\section*{Which way does the hot spot of a phase-change bridge move when one condition is changed?}

\subsection*{Question}

I model a long Ge$_2$Sb$_2$Te$_5$ bridge as a uniform line of length $L=$ 1000 nm between two contacts, both held at $T_0=$ 300 K. A steady current density $J=$ 10⁶ A/cm$^2$ flows in the $+x$ direction, from the contact at $x=0$ to the one at $x=L$. Heat leaves through the two ends alone, and the whole line stays in one phase.

The material parameters are constants that I have assumed: thermal conductivity $k=$ 1 W/(m\,K), resistivity $\rho=$ 0.001 $\Omega$\,cm and Thomson coefficient $\tau=$ 0.1 mV/K. They are round model values, not data for the compound. A positive $\tau$ means that heat is absorbed where the current runs towards higher temperature. The temperature then obeys
\begin{equation}
k\,T''-\tau J\,T'+\rho J^2=0,\qquad T(0)=T(L)=T_0 .
\end{equation}

Starting from this baseline, I change one thing at a time:
\begin{enumerate}
\item the current is reversed;
\item the current density is doubled;
\item the length is doubled at the same current density;
\item the length is doubled at the same voltage;
\item the resistivity is doubled at the same current density;
\item the contact at $x=L$ is made 20 K warmer.
\end{enumerate}
In each case, which way does the hottest point move, how far, and what happens to the peak temperature? Can I predict this before solving the equation? And how much would I have to heat one contact to bring the hot spot back to the centre?

\subsection*{Answer}

In the baseline the hot spot lies downstream of the centre by about $\tau JL^2/(24k)$. One integration of the heat equation gives this estimate, which predicts how the hot spot moves in changes 1 to 5. For change 6, a linear ramp added to the temperature profile predicts the additional shift. The full solution then supplies the corrections.

\subsubsection*{Where the displacement comes from}

The Thomson effect releases the heat $-\tau J\,T'$ per unit volume and time. With $\tau J>0$, heat is absorbed on the upstream side of the peak, where $T'>0$, and released on the downstream side, where $T'<0$. The peak is therefore pulled downstream.

For the size, let $s=x/L$ and $\theta=T-T_0$, and define
\begin{equation}
b=\frac{\tau JL}{k},\qquad G=\frac{\rho J^2L^2}{k}.
\end{equation}
With primes now denoting derivatives with respect to $s$, the problem becomes
\begin{equation}
\theta''-b\,\theta'+G=0,\qquad \theta(0)=\theta(1)=0 .
\end{equation}
One integration gives $\theta'-b\theta+Gs=C$. Average this over the line. The mean of $\theta'$ is $\theta(1)-\theta(0)=0$, so $C=G/2-b\bar\theta$, where $\bar\theta$ is the mean temperature rise. At the hottest point $\theta'=0$ and $\theta=\theta_m$, hence
\begin{equation}
s^*-\frac12=\frac{b}{G}\,(\theta_m-\bar\theta)
\quad\Longleftrightarrow\quad
x^*-\frac L2=\frac{\tau\,(T_m-\bar T)}{\rho J}.
\end{equation}
The peak exceeds the mean, so the displacement has the sign of $\tau J$.

As $b\to0$ the profile becomes the parabola $\theta=Gs(1-s)/2$. Its peak is $G/8$ and its mean is $G/12$, which differ by $G/24$. To leading order in $b$,
\begin{equation}
x^*-\frac L2\simeq\frac{bL}{24}=\frac{\tau JL^2}{24k},\qquad
\theta_m\simeq\frac G8=\frac{\rho J^2L^2}{8k}.
\end{equation}
Your baseline has $b=$ 1 and $G=$ 1000 K. The estimates are a displacement of 41.7 nm and a peak rise of 125 K.

\subsubsection*{Predictions by reasoning}

\textbf{1. Reversed current.} Replacing $J$ by $-J$ and $x$ by $L-x$ restores the original equation. The new profile is the mirror image of the old one. The hot spot jumps to the same distance on the other side of the centre, and the peak temperature is unchanged.

\textbf{2. Doubled current density.} Joule heating grows fourfold, and with it the estimated excess $T_m-\bar T$. The denominator $\rho J$ doubles. The displacement should therefore double, while the peak rise should increase fourfold.

\textbf{3. Doubled length, same current density.} The estimated excess again grows fourfold, but $\rho J$ stays the same. Both the displacement and the peak rise should increase fourfold.

\textbf{4. Doubled length, same voltage.} In a uniform line whose Seebeck coefficient depends on temperature alone, the Seebeck contributions cancel between ends at equal temperature. The voltage is then $V=\rho JL$, here 0.100 V, so doubling $L$ halves $J$. Both $b$ and $G$ depend on $J$ and $L$ through the product $JL$ and keep their values. The profile $\theta(s)$ is unchanged and merely stretched: the displacement in nanometres doubles, and the peak temperature stays put.

\textbf{5. Doubled resistivity, same current density.} The resistivity enters through $G$, and $\theta$ is proportional to $G$. Every temperature rise doubles, and the hottest point does not move.

\textbf{6. Warmer contact at $x=L$.} Let $D=T(L)-T(0)$. For small $b$, the difference adds a linear ramp of slope $D$ in $s$ to a profile of curvature $-G$. The peak moves by $D/G$ in units of $L$, towards the warmer contact. That is 20 nm on top of the Thomson displacement.

\subsubsection*{Calculation}

The solution with equal end temperatures is
\begin{equation}
\theta(s)=\frac Gb\left[s-\frac{e^{bs}-1}{e^b-1}\right].
\end{equation}
Its second derivative, $-Gb\,e^{bs}/(e^b-1)$, is negative for either sign of $b$, so there is a single maximum. Setting $\theta'=0$ gives $e^{bs^*}=(e^b-1)/b$, or
\begin{equation}
x^*=\frac Lb\ln\frac{e^b-1}{b}=\frac L2+L\,f(b),\qquad
f(b)=\frac1b\ln\frac{\sinh(b/2)}{b/2}.
\end{equation}
The function $f$ is odd, as the mirror argument requires. Inserting $s^*$ into the profile gives the peak rise
\begin{equation}
\theta_m=\frac Gb\left[f(b)+\frac12\coth\frac b2-\frac1b\right].
\end{equation}

The product formula for $\sinh$ shows how the displacement departs from the linear estimate:
\begin{equation}
\frac{f(b)}b=\frac1{b^2}\sum_{n=1}^{\infty}\ln\!\left(1+\frac{b^2}{4\pi^2n^2}\right).
\end{equation}
Each term has the form $\ln(1+cu)/u$ with $u=b^2$ and $c>0$, which decreases as $u$ grows and tends to $c$ as $u\to0$. The sum of the values $c=1/(4\pi^2n^2)$ is $1/24$. For $b>0$, therefore, $f(b)<b/24$, and doubling $b$ multiplies $f$ by less than two.

For unequal ends the solution is
\begin{equation}
\theta(s)=\frac{Gs}b-\left(\frac Gb-D\right)\frac{e^{bs}-1}{e^b-1},
\end{equation}
where $\theta$ is measured from the contact at $x=0$. If $bD<G$, the profile is concave, and its stationary point is
\begin{equation}
s^*=\frac12+f(b)-\frac1b\ln\!\left(1-\frac{bD}G\right),
\end{equation}
provided that this value lies between 0 and 1. The logarithmic term starts with $D/G$, the shift predicted above.

The table sets the estimates beside the full solution. Displacements are measured from the centre of the line, positive towards $x=L$. Peak rises are measured from the contact at $x=0$.

\begin{center}
\begin{tabular}{lrrr}
\hline
Change & Estimated & Calculated & Peak \\
 & displacement (nm) & displacement (nm) & rise (K) \\
\hline
Baseline & 41.7 & 41.3 & 123 \\
1. $J$ reversed & −41.7 & −41.3 & 123 \\
2. $J$ doubled & 83.3 & 80.7 & 474 \\
3. $L$ doubled, same $J$ & 167 & 161 & 474 \\
4. $L$ doubled, same $V$ & 83.3 & 82.6 & 123 \\
5. $\rho$ doubled, same $J$ & 41.7 & 41.3 & 247 \\
6. Warmer end at $x=L$ & 61.7 & 61.5 & 132 \\
\hline
\end{tabular}
\end{center}

Doubling the current density multiplies the displacement by 1.95 and the peak rise by 3.85. Doubling the length at the same current density gives the same $b$ and $G$, hence the same peak rise. The displacement is then multiplied by 3.91, because the same fractional shift acts on a line twice as long. The linear estimate of the displacement is too large by 0.83\% at the baseline and by 3.2\% when $b$ is doubled.

Changes 3 and 4 show why the drive condition must be stated. The same longer line has its hot spot displaced by 161 nm at fixed current density and by 82.6 nm at fixed voltage.

Lengthening the line moves the hot spot farther from the centre at fixed current density than at fixed voltage. The figure shows the full solution for both drives, from the baseline length to twice that length, with $J=$ 10⁶ A/cm$^2$ held fixed in one case and $V=$ 0.100 V in the other; the contacts stay at equal temperatures and the material parameters are unchanged. The two curves start together at the baseline and separate steadily, the one for fixed voltage being a straight line.

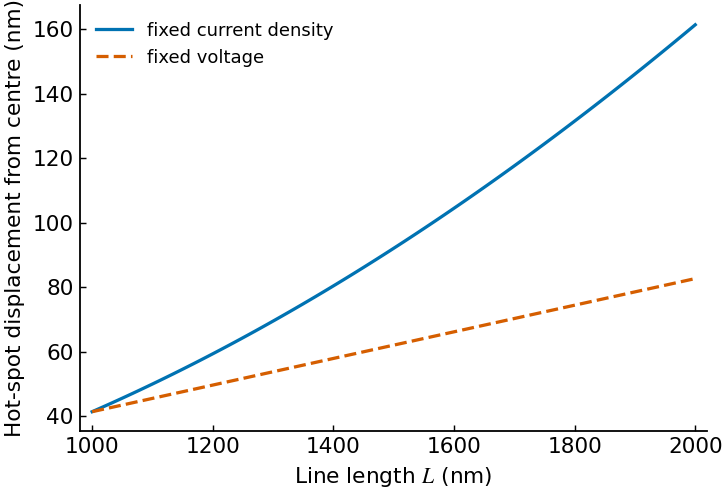

\subsubsection*{Bringing the hot spot back to the centre}

The contact at $x=0$ has to be the warmer one, because its ramp must pull the peak upstream. Balancing the two leading shifts, $b/24+D/G=0$, predicts $D\simeq-bG/24$, a temperature difference of 41.7 K.

For the full result, set $s^*=1/2$ in the formula for unequal ends. This requires $1-bD/G=\sinh(b/2)/(b/2)$, so the contact at $x=0$ must be heated by
\begin{equation}
-D=\frac Gb\left[\frac{\sinh(b/2)}{b/2}-1\right],
\end{equation}
which is 42.2 K for your line.

This correction belongs to one polarity. If the current is reversed while the contact at $x=0$ stays heated, the Thomson displacement changes sign but the shift towards the warm contact does not. Both now point towards $x=0$. Replacing $b$ by $-b$ in the formula for $s^*$ puts the hot spot 84.4 nm from the centre on that side, compared with 41.3 nm for reversed current and equal contact temperatures.